**Conventions and premises.** Each mode has an annihilation operator $a=(x+ip)/\sqrt2$ with $[x,p]=i$, so each vacuum quadrature has variance $1/2$. Coherent states are $|\alpha\rangle=D(\alpha)|0\rangle$, with $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$. They obey $|\langle\alpha|\beta\rangle|^2=e^{-|\alpha-\beta|^2}$ and $\int d^2\alpha\,|\alpha\rangle\langle\alpha|=\pi\mathbb 1$, where $d^2\alpha=d\,\mathrm{Re}\,\alpha\;d\,\mathrm{Im}\,\alpha$.

In Braunstein–Kimble teleportation the sender holds an input mode and a mode $A$, and the receiver holds a mode $B$. The input is uncorrelated with $A$ and $B$. Mode matching and displacements are ideal, and there is no loss until comment 5. For a coherent input the fidelity is $F=\langle\alpha|\rho_{\rm out}|\alpha\rangle$, where $\rho_{\rm out}$ is the final state of $B$ averaged over all measurement results.

**1. What is squeezed.** Let $H=i\hbar\kappa(a_A^\dagger a_B^\dagger-a_Aa_B)$, with $\kappa>0$, act on the vacuum for a time $t$. The Heisenberg equations $\dot a_A=\kappa a_B^\dagger$ and $\dot a_B=\kappa a_A^\dagger$ give, with $r=\kappa t$,

$$a_A=a_A(0)\cosh r+a_B^\dagger(0)\sinh r,$$

and the same with $A$ and $B$ exchanged. A linear transformation of the vacuum is Gaussian. Its means and symmetrised $x$–$p$ correlations vanish here, and the remaining moments are, for $j=A,B$,

$$\langle x_j^2\rangle=\langle p_j^2\rangle=\tfrac12\cosh2r,\qquad \langle x_Ax_B\rangle=-\langle p_Ap_B\rangle=\tfrac12\sinh2r. \tag{1}$$

Define $u=x_B-x_A$ and $v=p_B+p_A$. Since $[u,v]=i-i=0$, the uncertainty relation allows both to be narrow at once. From (1),

$$\langle u^2\rangle=\langle v^2\rangle=\cosh2r-\sinh2r=e^{-2r}. \tag{2}$$

Two vacua give the value 1, so the squeezing in decibels is defined as $S=10\log_{10}e^{2r}$.

**2. Why a meter reading may be written as an operator.** The sender mixes the input with $A$ on a balanced beam splitter. Homodyne detectors at the two ports measure $X/\sqrt2$ and $P/\sqrt2$, where

$$X=x_{\rm in}-x_A,\qquad P=p_{\rm in}+p_A,\qquad [X,P]=0.$$

Unit gain means that the receiver shifts $x_B$ by the value found for $X$, and $p_B$ by that found for $P$. Each detector reading is therefore multiplied by $\sqrt2$.

Consider the unitary $U=\exp[i(Px_B-Xp_B)]$. On each joint eigenstate of $X$ and $P$ it acts on $B$ as just this displacement. Applying $U$ and tracing out the sender's modes in that eigenbasis thus gives the same state as measuring, displacing and averaging over the results. The output quadratures are $U^\dagger x_BU=x_B+X$ and $U^\dagger p_BU=p_B+P$, or

$$x_{\rm out}=x_{\rm in}+u,\qquad p_{\rm out}=p_{\rm in}+v. \tag{3}$$

**3. In what sense the noise consists of thermal photons.** Let $u$ and $v$ be commuting, uncorrelated Gaussian variables of zero mean and common variance $\bar n$, independent of the input. Comment 1 supplies this case with $\bar n=e^{-2r}$. By (3) the characteristic function $\chi(k,l)=\langle e^{i(kx+lp)}\rangle$ factorises:

$$\chi_{\rm out}(k,l)=\chi_{\rm in}(k,l)\,e^{-\bar n(k^2+l^2)/2}.$$

A displacement $D(\beta)$ multiplies $\chi$ by $\exp[i\sqrt2(k\,\mathrm{Re}\,\beta+l\,\mathrm{Im}\,\beta)]$. Averaging this phase over a Gaussian in which $\mathrm{Re}\,\beta$ and $\mathrm{Im}\,\beta$ each have variance $\bar n/2$ yields the same factor. Because $\chi$ determines the state,

$$\rho_{\rm out}=\int\frac{d^2\beta}{\pi\bar n}\,e^{-|\beta|^2/\bar n}\,D(\beta)\rho_{\rm in}D^\dagger(\beta). \tag{4}$$

For a vacuum input the angular integral removes the off-diagonal elements in the number basis. With $z=|\beta|^2$, the populations are

$$w_m=\int_0^\infty\frac{dz}{\bar n}\,e^{-z/\bar n}\,\frac{z^me^{-z}}{m!}=\frac{\bar n^m}{(1+\bar n)^{m+1}}. \tag{5}$$

This is the thermal distribution with mean $\bar n$. Displacements commute up to a phase, so a coherent input emerges as this thermal state displaced by $\alpha$. For any input, $\langle a^\dagger a\rangle=(\langle x^2\rangle+\langle p^2\rangle-1)/2$ rises by $\bar n$.

**4. Why the amplitude drops out of the fidelity.** Insert $\rho_{\rm in}=|\alpha\rangle\langle\alpha|$ in (4). The overlap $|\langle\alpha|\alpha+\beta\rangle|^2=e^{-|\beta|^2}$ contains no $\alpha$, because unit gain reproduces the mean amplitude. Hence

$$F=\int_0^\infty\frac{dz}{\bar n}\,e^{-z/\bar n}e^{-z}=\frac1{1+\bar n}, \tag{6}$$

and without loss

$$\boxed{F=\frac1{1+e^{-2r}}}.$$

**5. Which loss the loss formula describes.** Let the resource modes be attenuated before the measurement and the displacement:

$$a_j\to\sqrt{\eta_j}\,a_j+\sqrt{1-\eta_j}\,c_j,$$

where the $c_j$ are independent vacuum modes. The input is untouched, so (3) holds with the attenuated operators. The noise remains Gaussian, with $u$ and $v$ uncorrelated, and (1) gives both the variance

$$\bar n=\frac{\eta_A+\eta_B}2\cosh2r-\sqrt{\eta_A\eta_B}\,\sinh2r+\frac{1-\eta_A}2+\frac{1-\eta_B}2.$$

With $s=(\sqrt{\eta_A}+\sqrt{\eta_B})/2$ and $d=(\sqrt{\eta_A}-\sqrt{\eta_B})/2$, this becomes

$$\bar n=1-\frac{\eta_A+\eta_B}2+s^2e^{-2r}+d^2e^{2r}. \tag{7}$$

For equal transmissions, $\eta_A=\eta_B=\eta$, we have $d=0$ and

$$\bar n=\eta e^{-2r}+1-\eta. \tag{8}$$

For unequal transmissions the antisqueezed term $d^2e^{2r}$ survives. The last two terms of (7) have a fixed product, so their sum is least when they are equal, at $e^{2r}=s/|d|$. That sum is $2s|d|=|\eta_A-\eta_B|/2$, and the least noise at unit gain is

$$\bar n_{\min}=1-\min(\eta_A,\eta_B). \tag{9}$$

Detector loss enters differently, since it attenuates the input too. A detector of efficiency $\eta_d$ reads $\sqrt{\eta_d/2}\,X$ plus a vacuum quadrature of weight $\sqrt{1-\eta_d}$, and likewise for $P$. Multiplying the reading by $\sqrt{2/\eta_d}$ restores unit gain and adds $(1-\eta_d)/\eta_d$ to $\bar n$.

**6. Why one half is the classical limit.** At $r=0$, equation (6) gives $F=1/2$ for one strategy without entanglement. A limit requires a bound on all of them. A classical strategy measures the input with positive operators $M_y$, where $\sum_yM_y=\mathbb 1$, and prepares a state $\sigma_y$ on receiving the result $y$.

Draw the inputs from the density $W(\alpha)=(\lambda/\pi)e^{-\lambda|\alpha|^2}$, whose mean photon number is $1/\lambda$. The average fidelity is

$$\bar F=\sum_y\int d^2\alpha\,W(\alpha)\,\langle\alpha|M_y|\alpha\rangle\langle\alpha|\sigma_y|\alpha\rangle.$$

By (5), the average input state $\tau$ is diagonal, with populations $\lambda/(1+\lambda)^{m+1}$. Inserting $\tau^{1/2}\tau^{-1/2}$ on either side of $M_y$ gives

$$\bar F=\sum_y\mathrm{Tr}\big[(\tau^{1/2}M_y\tau^{1/2}\otimes\sigma_y)\,\Omega\big],$$

$$\Omega=\int d^2\alpha\,W(\alpha)\,\tau^{-1/2}|\alpha\rangle\langle\alpha|\tau^{-1/2}\otimes|\alpha\rangle\langle\alpha|.$$

The operators multiplying $\Omega$ are positive, and their traces sum to $\mathrm{Tr}\,\tau=1$. Thus $\bar F$ cannot exceed the largest eigenvalue of $\Omega$. In the number basis one finds

$$\tau^{-1/2}|\alpha\rangle=\sqrt{\frac{1+\lambda}\lambda}\;e^{\lambda|\alpha|^2/2}\,\big|\sqrt{1+\lambda}\,\alpha\big\rangle.$$

The exponentials from ket and bra cancel the one in $W$. A beam-splitter unitary, which preserves eigenvalues, then maps $|\sqrt{1+\lambda}\,\alpha\rangle|\alpha\rangle$ to $|\sqrt{2+\lambda}\,\alpha\rangle|0\rangle$, and turns $\Omega$ into

$$(1+\lambda)\int\frac{d^2\alpha}\pi\,\big|\sqrt{2+\lambda}\,\alpha\big\rangle\big\langle\sqrt{2+\lambda}\,\alpha\big|\otimes|0\rangle\langle0|=\frac{1+\lambda}{2+\lambda}\,\mathbb 1\otimes|0\rangle\langle0|.$$

Therefore

$$\bar F\le\frac{1+\lambda}{2+\lambda}. \tag{10}$$

The bound tends to $1/2$ for an infinitely broad ensemble, $\lambda\to0$, where the protocol with $r=0$ attains it. By (8), any $r>0$ with equal transmissions $\eta>0$ gives $F>1/2$. Exceeding (10) at finite $\lambda$ requires $\bar n<1/(1+\lambda)$.

**7. What the no-cloning value two thirds assumes.** Suppose a device makes two unit-gain copies, $x_j=x_{\rm in}+u_j$ and $p_j=p_{\rm in}+v_j$ for $j=1,2$. Let the noise operators commute with the input, and let each copy have Gaussian noise as in comment 3, of variance $\bar n_j$. The copies are distinct modes, so

$$0=[x_1,p_2]=i+[u_1,v_2].$$

The Robertson uncertainty relation then gives $\bar n_1\bar n_2\ge1/4$. The choice $a_{1,2}=a_{\rm in}+(c^\dagger\pm c')/\sqrt2$, with two vacuum modes $c$ and $c'$, attains this with $\bar n_1=\bar n_2=1/2$. By (6), both copies then have $F=2/3$.

If the receiver has $\bar n<1/2$, any second copy of this class has $\bar n>1/2$ and a lower fidelity. The passage from variance to fidelity used Gaussian noise, so $2/3$ is the limit for Gaussian cloners of this class.

Without loss, $F=2/3$ requires $e^{-2r}=1/2$, that is, $r$ = 0.347 or $S$ = 3.01 dB. With equal losses, (8) gives $F>2/3$ when

$$e^{-2r}<1-\frac1{2\eta},$$

which can be met if and only if $\eta>1/2$.

**8. How an atomic ensemble serves as mode B.** Take $N$ atoms of spin $f$, polarised along $x$, with collective spin $J=Nf$ in units of $\hbar$. Define $x_B=J_y/\sqrt J$ and $p_B=J_z/\sqrt J$. The angular-momentum algebra gives

$$[x_B,p_B]=i\,\frac{J_x}J=i\Big(1-\frac{\hat m}J\Big),$$

where $\hat m=J-J_x$ counts spin excitations. Under the premise $\langle\hat m\rangle\ll J$ we replace $J_x$ by $J$. The ensemble is then an oscillator whose vacuum is the fully polarised state.

A rotation through a small angle $\theta$ about $z$ changes $J_y$ by $J\theta$, so the shift by $X$ is a rotation through $X/\sqrt J$. A rotation about $y$ supplies the shift by $P$. The model assumes a driven Raman process that creates a photon in $A$ together with an excitation in $B$, with the Hamiltonian of comment 1.

**9. Numerical illustration: from light to a caesium ensemble.** Let the input and mode $A$ be pulses at 852 nm, with photon energy 1.46 eV, and let the inputs have mean photon number $1/\lambda$ = 5. The model ensemble has the assumed values $N$ = 1 × 10⁶ and $f$ = 4. We also assume squeezing $S$ = 6 dB (so $r$ = 0.691), optical transmission $\eta_A$ = 0.8, retention of atomic excitations $\eta_B$ = 0.9, and ideal detectors. All results belong to this model.

Without loss, $\bar n$ = 0.251 and $F$ = 0.799. With loss, the contributions to (7) are:

| Contribution | Added quanta |
|---|---|
| Vacuum admitted by loss, $1-(\eta_A+\eta_B)/2$ | 0.150 |
| Squeezed term, $s^2e^{-2r}$ | 0.213 |
| Antisqueezed term, $d^2e^{2r}$ | 0.00293 |
| Total $\bar n$ | 0.366 |

The final atomic state holds on average $1/\lambda+\bar n$ = 5.37 excitations. Thus $\langle\hat m\rangle/J$ = 1.3 × 10⁻⁶, in keeping with the premise of comment 8. By (9), the best unit-gain fidelity at these losses is 0.833, reached at $S$ = 15.3 dB.

At the assumed 6 dB, equation (6) gives **$F$ = 0.732** for every coherent input that meets the premise of comment 8, $|\alpha|^2+\bar n\ll J$. This exceeds both the classical bound (10), which is 0.545 for this ensemble of inputs, and the limit $2/3$ for the unit-gain Gaussian cloners of comment 7.

With unequal losses the fidelity peaks at $S$ = 15.3 dB and then falls, because the antisqueezed term in (7) grows faster than the squeezed term shrinks. The figure shows $F$ against $S$ for this case, $\eta_A$ = 0.8 and $\eta_B$ = 0.9, for equal losses with the same mean transmission $\eta$ = 0.85, and without loss. In the last two cases $F$ rises steadily, towards $1/(2-\eta)$ = 0.870 and 1 respectively.

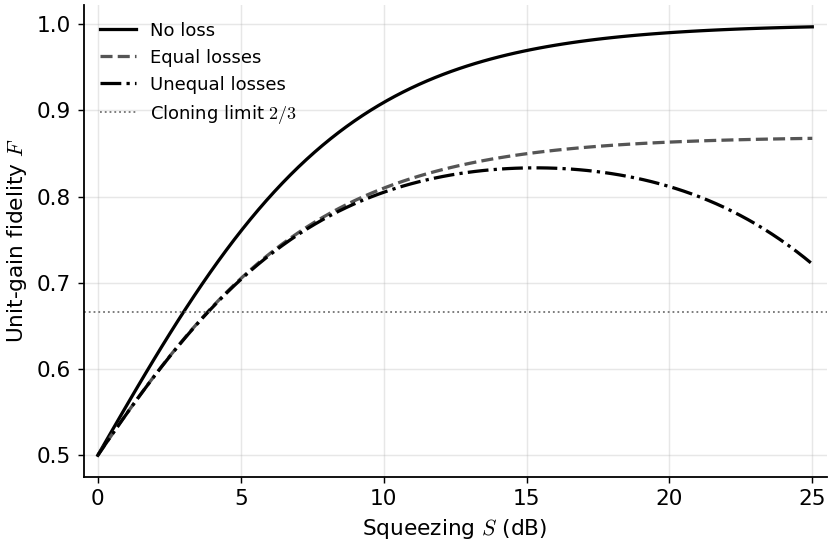

